CAPACITANCE DENSITY LIMIT WHEN THE BREAKDOWN FIELD FALLS AS THE ROOT OF PERMITTIVITY
Solution key, 25 marks

QUESTION

A planar capacitor has electrode area A and a dielectric of thickness t and relative permittivity k. Its breakdown field is E_bd = a k^(−1/2), with a > 0. The capacitor is to be rated for a voltage V > 0.

(a) Derive the field in the dielectric and the capacitance per area. [3]
(b) Find the smallest thickness that the rating allows. [3]
(c) Show that C/A ≤ ε₀ a √k / V. [3]
(d) Show that the maximum stored energy per dielectric volume is ε₀a²/2, and find the smallest dielectric volume for a required capacitance. [5]
(e) Replace the exponent −1/2 by −n and find how both limits depend on k. [3]
(f) Extend the limits to a film whose permittivity varies through its thickness. [4]
(g) Evaluate the limits for a model of an Al₂O₃ film made by atomic layer deposition and rated at 5 V. [4]

PREMISES AND CONVENTIONS

P1. Geometry. The electrodes are parallel planes at x = 0 and x = t. Fringing is left out: the field points along x and depends on x alone. The electrodes are perfect conductors, so the field inside them is zero and the whole voltage lies across the dielectric.

P2. Dielectric. The response is linear and isotropic, D = ε₀kE, where k does not depend on the field. The dielectric contains no free charge. In parts (a) to (e), k is also the same at every x.

P3. Time dependence. The signal is slow enough for the field to be derived from a potential at each instant, and k has the same value at every signal frequency and at dc.

P4. Breakdown. The dielectric withstands a field if |E| ≤ E_bd at every point. The constant a has the dimension of a field. It is the same for all dielectrics compared and does not depend on thickness, area, polarity or time.

P5. Rating. The voltage v is the instantaneous voltage, dc bias and radio-frequency signal together. "Rated for V" means that P4 is met for every v with |v| ≤ V. Equality in P4 counts as permitted.

P6. Energy. The stored energy is the work needed to charge the capacitor from zero. "Per dielectric volume" means divided by At; the volume of the electrodes is not counted.

SOLUTION

(a) Field and capacitance [3 marks]

Let the electrode at x = 0 carry the free charge σ per area, and the electrode at x = t carry −σ.

Apply Gauss's law for D to a flat box. One face lies inside the electrode at x = 0, where the field is zero. The opposite face lies in the dielectric at position x. The side walls are parallel to the field and carry no flux. The flux per area through the face in the dielectric therefore equals the enclosed free charge per area:

D = σ.

The dielectric holds no free charge, so this is true at every x between the electrodes. With P2,

E = σ/(ε₀k).

The voltage of the electrode at x = 0 relative to the other is the integral of the field:

v = ∫₀ᵗ E dx = σt/(ε₀k).

Dividing the charge per area by the voltage gives

C/A = σ/v = ε₀k/t.     (1)

Eliminating σ from the expressions for E and v gives

E = v/t.     (2)

At a given voltage and thickness the field does not depend on k. The permittivity enters the breakdown condition through E_bd.

(b) Smallest thickness [3 marks]

By (2), the condition of P4 reads |v|/t ≤ a k^(−1/2). It must be met for every |v| ≤ V. The left side grows with |v|, so the condition at |v| = V implies all the others:

V/t ≤ a k^(−1/2).

Both t and a are positive. Multiplying by t√k/a keeps the direction of the inequality and gives

t ≥ t_min,  t_min = V√k/a.     (3)

A dielectric of higher permittivity has a lower breakdown field under P4, and so it needs a thicker film for the same rating. The required thickness grows as √k.

(c) Limit of the capacitance density [3 marks]

At fixed k, the capacitance per area (1) falls as t grows. Its largest permitted value therefore belongs to the smallest permitted thickness:

C/A ≤ ε₀k/t_min = ε₀k · a/(V√k).

Since k/√k = √k,

C/A ≤ ε₀ a √k / V.     (4)

Equality holds at t = t_min, so the bound is attained within the premises.

The same result follows from the charge. At the breakdown field the charge per area is

σ_max = ε₀k · a k^(−1/2) = ε₀ a √k.

This value contains neither the thickness nor the voltage. A capacitor rated for V must hold its charge CV/A at the voltage V without exceeding σ_max, so C/A ≤ σ_max/V, which is (4).

The factor √k is the outcome of two opposing factors. At fixed thickness, (1) gives a capacitance proportional to k. The thickness demanded by (3) divides this by a factor proportional to √k. Thus a fourfold permittivity doubles the limit of C/A at the same V.

(d) Limit of the energy density [5 marks]

When the charge per area is σ′, the voltage is σ′t/(ε₀k). Moving a further charge dσ′ per area from one electrode to the other takes the work v dσ′ per area. The energy per area at the final charge σ is

W/A = ∫₀^σ σ′t/(ε₀k) dσ′ = σ²t/(2ε₀k).

Division by t gives the energy per dielectric volume, and σ = ε₀kE turns it into a function of the field:

u = σ²/(2ε₀k) = ½ε₀kE².     (5)

This grows with |E|. The largest permitted field is E_bd, so

u ≤ ½ε₀k · (a k^(−1/2))² = ½ε₀k · a²/k.

The permittivity cancels:

u_max = ε₀a²/2.     (6)

Check by way of (3) and (4). The energy per area at the rated voltage is ½(C/A)V². At the limit it equals ½ε₀ a √k V. Dividing by t_min = V√k/a gives

½ε₀ a √k V · a/(V√k) = ε₀a²/2,

in agreement with (6). The energy per area and the thickness both grow as √k, and their ratio stays fixed. The rated voltage cancels in the same way.

Smallest volume. A capacitor with required capacitance C and rating V stores ½CV² at its rated voltage. By (6) this energy cannot exceed (ε₀a²/2)·At. Hence

At ≥ CV²/(ε₀a²).     (7)

The smallest dielectric volume does not depend on k. The smallest area does: from (4),

A ≥ CV/(ε₀ a √k).     (8)

A higher permittivity therefore reduces the area and raises the thickness, with the smallest volume unchanged.

Thicker films. Let t = s t_min with s ≥ 1. At the voltage V the field is E_bd/s by (2). From (1) and (5),

C/A = ε₀ a √k/(sV),  u = ε₀a²/(2s²).     (9)

A margin s in thickness costs a factor s in capacitance density and a factor s² in energy density at the rated voltage.

(e) Other exponents [3 marks]

Let E_bd = b k^(−n), where b is a field that does not depend on k, and n is a real number. The steps of (b) and (c) used no property of the exponent until the last simplification. They give t_min = V kⁿ/b, and so

(C/A)_max = ε₀ b k^(1−n)/V.     (10)

Inserting the same breakdown field in (5) gives

u_max = ½ε₀ b² k^(1−2n).     (11)

The logarithmic derivatives show the dependence on k directly:

d ln (C/A)_max / d ln k = 1 − n,
d ln u_max / d ln k = 1 − 2n.

The following cases result.

• n < 1/2: both limits rise with k.
• n = 1/2: the capacitance limit rises as √k and the energy limit is constant.
• 1/2 < n < 1: the capacitance limit rises with k while the energy limit falls.
• n = 1: the capacitance limit is constant and the energy limit falls as 1/k.
• n > 1: both limits fall with k.

The energy limit is independent of k if and only if 1 − 2n = 0, that is, n = 1/2. The two exponents differ because the breakdown field enters the capacitance limit once and the energy limit squared.

(f) Permittivity that varies through the film [4 marks]

Now let k depend on x. The film may consist of a finite number of layers, with k(x) continuous and positive in each layer up to its boundaries. Each point obeys E_bd(x) = a k(x)^(−1/2) with the same a, and there is no free charge in the layers or at their interfaces. Let k_min be the smallest value of k in the film, values at layer boundaries included.

Gauss's law gives D = σ at every x, as in (a). The field is E(x) = σ/(ε₀k(x)). Take σ > 0; the opposite polarity gives the same magnitudes. The breakdown condition at x is

σ/(ε₀k(x)) ≤ a k(x)^(−1/2),

which is equivalent to σ ≤ ε₀ a √k(x). It must hold at every x, and the smallest right side sets the limit:

σ ≤ ε₀ a √k_min.     (12)

The response is linear, so C/A = σ/v has the same value at every voltage. Evaluating it at v = V and using (12) gives

C/A ≤ ε₀ a √k_min / V.     (13)

The part of the film with the lowest permittivity sets the limit. Adding a layer of higher permittivity to a uniform film does not raise the bound (4) of that film at the same rating.

For the energy, average (5) over the thickness:

ū = (1/t) ∫₀ᵗ σ²/(2ε₀k(x)) dx.

With (12),

ū ≤ (ε₀a²/2) · (1/t) ∫₀ᵗ k_min/k(x) dx ≤ ε₀a²/2.     (14)

The last step holds because k_min/k(x) ≤ 1. Equality in the last step requires k(x) = k_min throughout each layer. A nonuniform film therefore stores less energy per volume than the limit (6).

Example. Let k(x) = k₁(1 + gx/t) with g > 0. Then k_min = k₁, found at x = 0. At the charge limit (12), the substitution y = x/t gives

ū = (ε₀a²/2) ∫₀¹ dy/(1 + gy) = (ε₀a²/2) · ln(1 + g)/g.     (15)

Since ln(1 + g) < g for g > 0, this lies below ε₀a²/2. As g → 0 the factor ln(1 + g)/g tends to 1, and the uniform result (6) returns.

The voltage at the charge limit is

v = (a t/√k₁) · ln(1 + g)/g.

Setting v = V fixes the thickness at t = V√k₁ g/(a ln(1 + g)). The film then has C/A = ε₀ a √k₁/V, so the bound (13) is attained by this profile.

(g) Numerical illustration [4 marks]

The dielectric is a uniform model film standing for Al₂O₃ made by atomic layer deposition. Its relative permittivity k = 9 and its breakdown constant a = 2.4 V/nm are assumed parameters. The results below belong to this model. The rated voltage is V = 5 V, and the electrode area is A = 1000 µm².

Breakdown field:
E_bd = a/√k = 0.800 V/nm.

Smallest thickness, from (3):
t_min = V√k/a = 6.25 nm.

Largest capacitance density, from (4):
(C/A)_max = ε₀ a √k/V = 12.8 fF/µm².

Here 1 fF/µm² = 1 mF/m². For the stated area the largest capacitance is 12.8 pF.

Largest energy per dielectric volume, from (6):
u_max = ε₀a²/2 = 25.5 J/cm³.

The energy stored at the rated voltage is ½CV² = 159 pJ. The product u_max · A t_min gives the same energy.

Each falling line of constant permittivity meets the rising breakdown limit at its smallest thickness, and a fourfold permittivity doubles both the thickness and the capacitance density at the meeting point. The falling lines show C/A from (1) against t for the assumed model value k = 9 and for an assumed permittivity four times as large. The rising line is ε₀a²t/V², obtained from (1) and (3) by eliminating k, with the assumed a = 2.4 V/nm and the rating V = 5 V held fixed; films on or below it meet the rating.

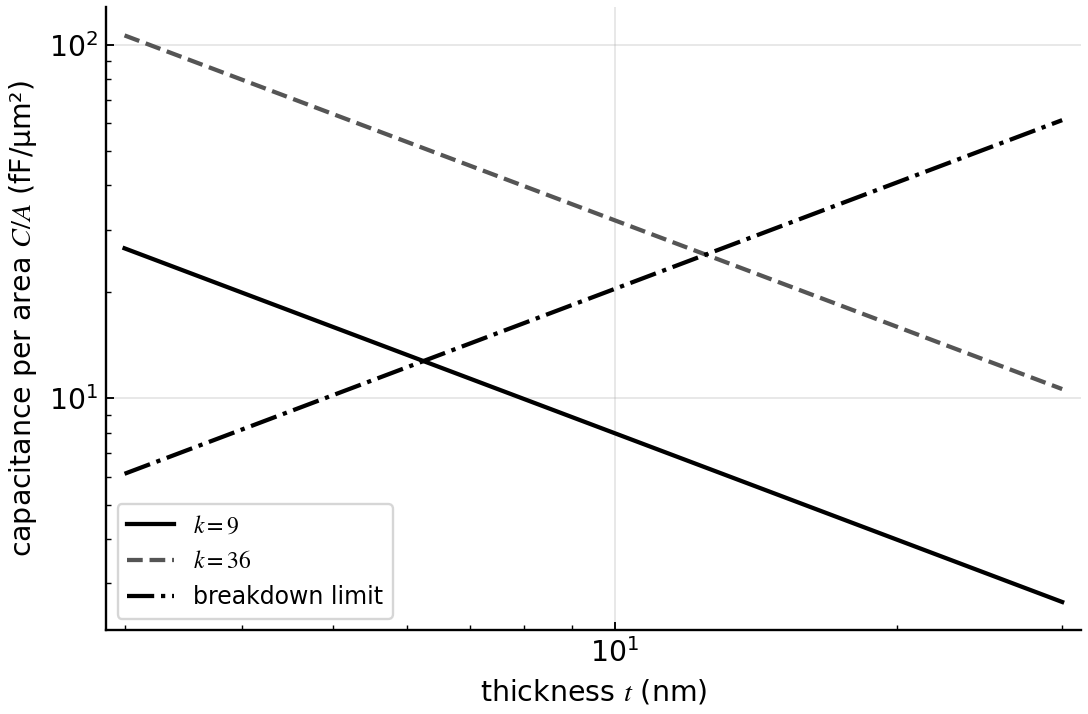

Now let the film be deposited with a thickness of 10 nm at the same rating. This exceeds t_min by the factor s = 1.60, so the rating is met. From (9), the capacitance density is 7.97 fF/µm², and the energy per dielectric volume at 5 V is 9.96 J/cm³.